\section*{Response of the areal bit density in a 19-row staggered-hole block}

\textbf{Question.} A three-dimensional charge-trap array has blocks of 19 rows of holes between slits, 232 layers and 4 bits per cell. I change one parameter at a time: the gap across the slit, the hole pitch, the number of rows, the use of one row, the number of layers, the bits per cell. Which way does the areal bit density move, and how far?

\subsection*{What I count}

The rows run parallel to the slits. The pitch $p$ is the centre-to-centre distance of nearest holes, both within a row and between adjacent rows of a block. Adjacent rows are shifted by $p/2$ along the slit, so their spacing $r$ obeys $r^2+(p/2)^2=p^2$, which gives
\begin{equation}
r=\frac{\sqrt3}{2}\,p .
\end{equation}
The gap $w$ is the centre-to-centre distance, normal to the slit, between the last row of one block and the first row of the next. Every hole forms one cell at each of the $N$ layers, and each cell stores $b$ bits. I count array area alone, with identical blocks repeated side by side.

From the first row of one block to the first row of the next there are $n-1$ row spacings and one slit gap:
\begin{equation}
W=(n-1)\,r+w .
\end{equation}
A strip of length $p$ along the slit and height $W$ holds one hole from each row, hence $n$ holes, whatever the sideways shift between blocks. The density is therefore
\begin{equation}
D=\frac{N\,b\,n}{p\,W}.
\end{equation}

For predictions I prefer to measure the slit in rows. With
\begin{equation}
u=\frac{w}{r}-1
\end{equation}
the period becomes $W=(n+u)\,r$, and
\begin{equation}
D=D_\infty\,\frac{n}{n+u},\qquad D_\infty=\frac{2Nb}{\sqrt3\,p^2}.
\end{equation}
The slit takes the area of $u$ extra rows that store nothing. At fixed $p$ and $w$, $D$ tends to $D_\infty$ as $n$ grows.

\subsection*{Starting point}

I assume a model geometry with $p=150$~nm and $w=300$~nm. Then $r=130$~nm, $W=2640$~nm and $u=1.31$. With 1~Gbit equal to $10^9$ bits,
\begin{equation}
D=44.6\ \mathrm{Gbit/mm^2},\qquad
D_\infty=47.6\ \mathrm{Gbit/mm^2}.
\end{equation}
All percentages below that depend on $p$ or $w$ belong to this model.

For small changes I use the response coefficient $\partial\ln D/\partial\ln x$, the percentage change of $D$ per percent change of $x$. Let $\sigma=w/W$ be the share of the period taken by the slit gap. Treating $n$ as continuous, I differentiate $\ln D$ and get:

\begin{center}
\begin{tabular}{lll}
Parameter & Coefficient & Value \\ \hline
$N$ or $b$ & $1$ & 1 \\
$p$ & $-(2-\sigma)$ & $-1.89$ \\
$w$ & $-\sigma$ & $-0.114$ \\
$n$ & $u/(n+u)$ & $0.0645$
\end{tabular}
\end{center}

The coefficients of $p$ and $w$ add to $-2$: shrinking both lengths by one factor scales the area by its square.

\subsection*{Change 1: a narrower slit gap}

I reduce $w$ from 300 to 240~nm and hold everything else.

\textbf{Reasoning.} The number of holes in the strip stays the same and its area falls, so $D$ rises. The gap is a small share of the period, so most of the relative reduction is diluted. The coefficient predicts a gain of $\sigma(1-w'/w)$, or 2.27\%.

\textbf{Calculation.} The ratio of the periods gives
\begin{equation}
\frac{D'}{D}=\frac{W}{W-(w-w')}=\frac{1}{1-\sigma(1-w'/w)} ,
\end{equation}
a gain of 2.33\%. It exceeds the estimate because $1/(1-x)>1+x$ for $0<x<1$.

There is a ceiling on this route if the gap stays at least as wide as a row spacing. At $w=r$ the extra rows vanish, $u=0$, and $D=D_\infty$. The whole gain available is then $u/n$, or 6.89\%.

\subsection*{Change 2: a tighter pitch}

I reduce $p$ from 150 to 140~nm with $w$ back at 300~nm.

\textbf{Reasoning.} Holes move closer along the rows, and the rows move closer together. Both effects raise $D$. The slit gap does not shrink, so the gain must lie between that of one shrinking direction and that of two. With $s=p'/p$ the limits are $1/s-1$ and $1/s^2-1$, or 7.14\% and 14.8\%. Since $\sigma$ is small, I expect a value near the upper limit. The coefficient gives a first estimate of 12.6\%.

\textbf{Calculation.} The part $(1-\sigma)W$ of the period scales with $s$, and the part $\sigma W$ stays:
\begin{equation}
\frac{D'}{D}=\frac{1}{s\,[\sigma+(1-\sigma)s]} .
\end{equation}
The gain is 13.9\%. It lies above the linear estimate because the ratio is a convex function of $s$, so its tangent at $s=1$ lies below it.

\subsection*{Change 3: fewer or more rows between slits}

I reduce $n$ from 19 to 9 at the original $p$ and $w$.

\textbf{Reasoning.} The numerator of $D$ falls in proportion to $n$, but the period falls too. What remains is the cost of the slit, shared among fewer rows. Since
\begin{equation}
\frac{\partial D}{\partial n}=D_\infty\,\frac{u}{(n+u)^2},
\end{equation}
the sign is that of $u$, hence that of $w-r$. Here $w>r$, so $D$ falls. The area overhead per useful row rises from $u/n$, or 6.89\%, to $u/n'$, or 14.5\%. The difference, 7.66\%, is my estimate of the loss. It is an upper bound, because the exact loss is this difference divided by $1+u/n'$.

\textbf{Calculation.}
\begin{equation}
\frac{D'}{D}=\frac{1+u/n}{1+u/n'} ,
\end{equation}
a loss of 6.68\%.

In the other direction, doubling the rows to 38 halves the overhead per row. The gain is 3.33\%, and no further increase of $n$ can take the total gain beyond the 6.89\% found in Change~1. Both routes end at the same $D_\infty$.

The number of rows $n$ is varied in the plot of $D$, for slit gaps of 300 and 240 nm, with $p=150$ nm, $N=232$ and $b=4$ held fixed and $n$ drawn as continuous. Both curves climb steeply while the rows are few and then flatten towards the common limit $D_\infty$. The narrower gap gives the higher density throughout, but its advantage shrinks as rows are added.

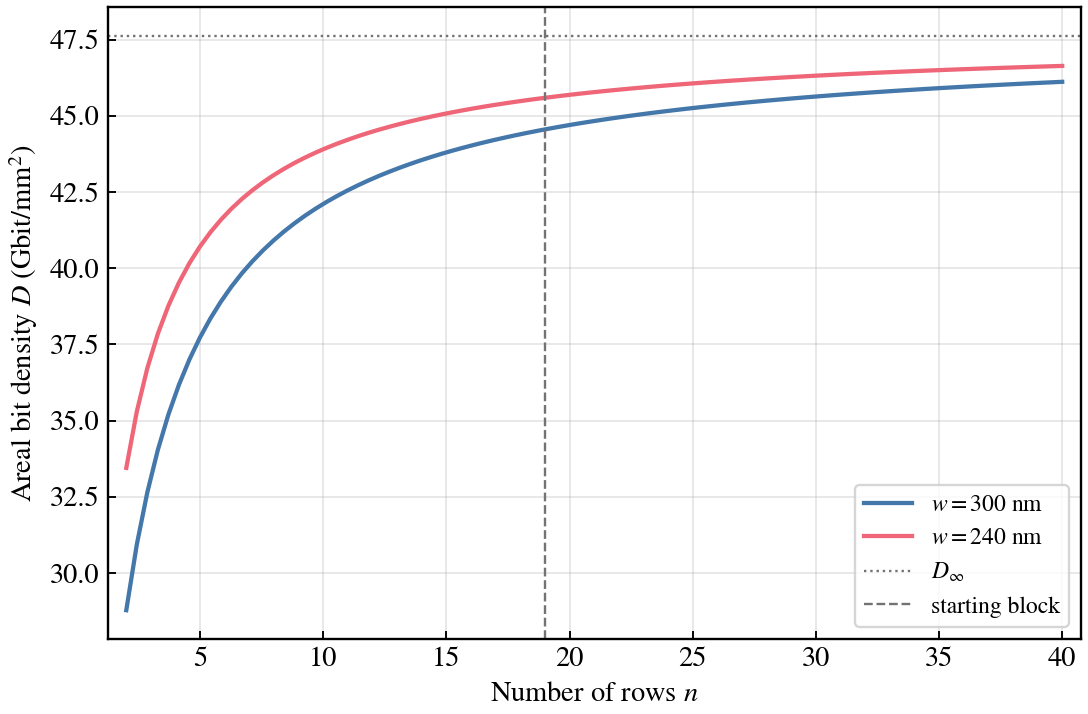

\subsection*{Change 4: one row stops storing data}

I keep all 19 rows in place and let one of them store nothing.

\textbf{Reasoning.} The area is unchanged and one row in 19 is lost, so $D$ falls by $1/n$. This differs from Change~3, where a missing row also gives back its area. I therefore expect an idle row to cost much more than a removed one.

\textbf{Calculation.} The idle row costs 5.26\%. If I remove the row and close up the block at the same $w$, the loss is
\begin{equation}
1-\frac{D(n-1)}{D(n)}=\frac{u}{n\,(n-1+u)} ,
\end{equation}
or 0.357\%. The ratio of the two losses is $(n-1+u)/u$, which is 14.7 here. The first loss is fixed by the row count alone; the second vanishes when $w=r$.

\subsection*{Change 5: more layers}

I raise $N$ from 232 to 300 and keep the plan view as it was.

\textbf{Reasoning.} Each hole gains cells and the area does not change. The density rises in strict proportion to $N$, whatever the values of $p$, $w$ and $n$.

\textbf{Calculation.} The gain is $N'/N-1$, or 29.3\%.

Now I ask how much wider the slit gap could become before this gain is gone. The period would have to grow by the factor $N'/N$, and the gap must supply all of that growth:
\begin{equation}
w^*=w+\left(\frac{N'}{N}-1\right)W .
\end{equation}
Because the gap is a small share of the period, I expect a large relative increase. The result is $w^*=1070$~nm, more than three times the starting gap. For any smaller gap the taller stack keeps a net gain.

\subsection*{Change 6: fewer bits per cell}

I return to 232 layers and reduce $b$ from 4 to 3.

\textbf{Reasoning.} The cells stay where they are and each holds three quarters of the former bits. The loss is one quarter, independent of geometry.

\textbf{Calculation.} The density falls to 33.4~Gbit/mm$^2$. Three ways of recovering it respond differently.

\emph{Layers.} Proportionality requires $N'\ge Nb/b'$. The smallest whole number is 310 layers.

\emph{Rows.} Even at $n\to\infty$ the density reaches the fraction $(b'/b)(1+u/n)$ of its original value, with $n$ the original row count. That is 80.2\%, so added rows cannot close the deficit.

\emph{Pitch.} At fixed $w$ the scale factor $s$ must satisfy
\begin{equation}
s\,[\sigma+(1-\sigma)s]=q,\qquad q=\frac{b'}{b}.
\end{equation}
For $0<s<1$ the left side lies between $s^2$ and $s$, so $s$ lies between $q$ and $\sqrt q$. The positive root is
\begin{equation}
s=\frac{-\sigma+\sqrt{\sigma^2+4q(1-\sigma)}}{2(1-\sigma)} ,
\end{equation}
or $s=0.858$, between the bounds 0.750 and 0.866. The pitch must come down to 129~nm. Had the slit gap shrunk with it, the upper bound $\sqrt q$ would have sufficed; the fixed gap demands the additional reduction.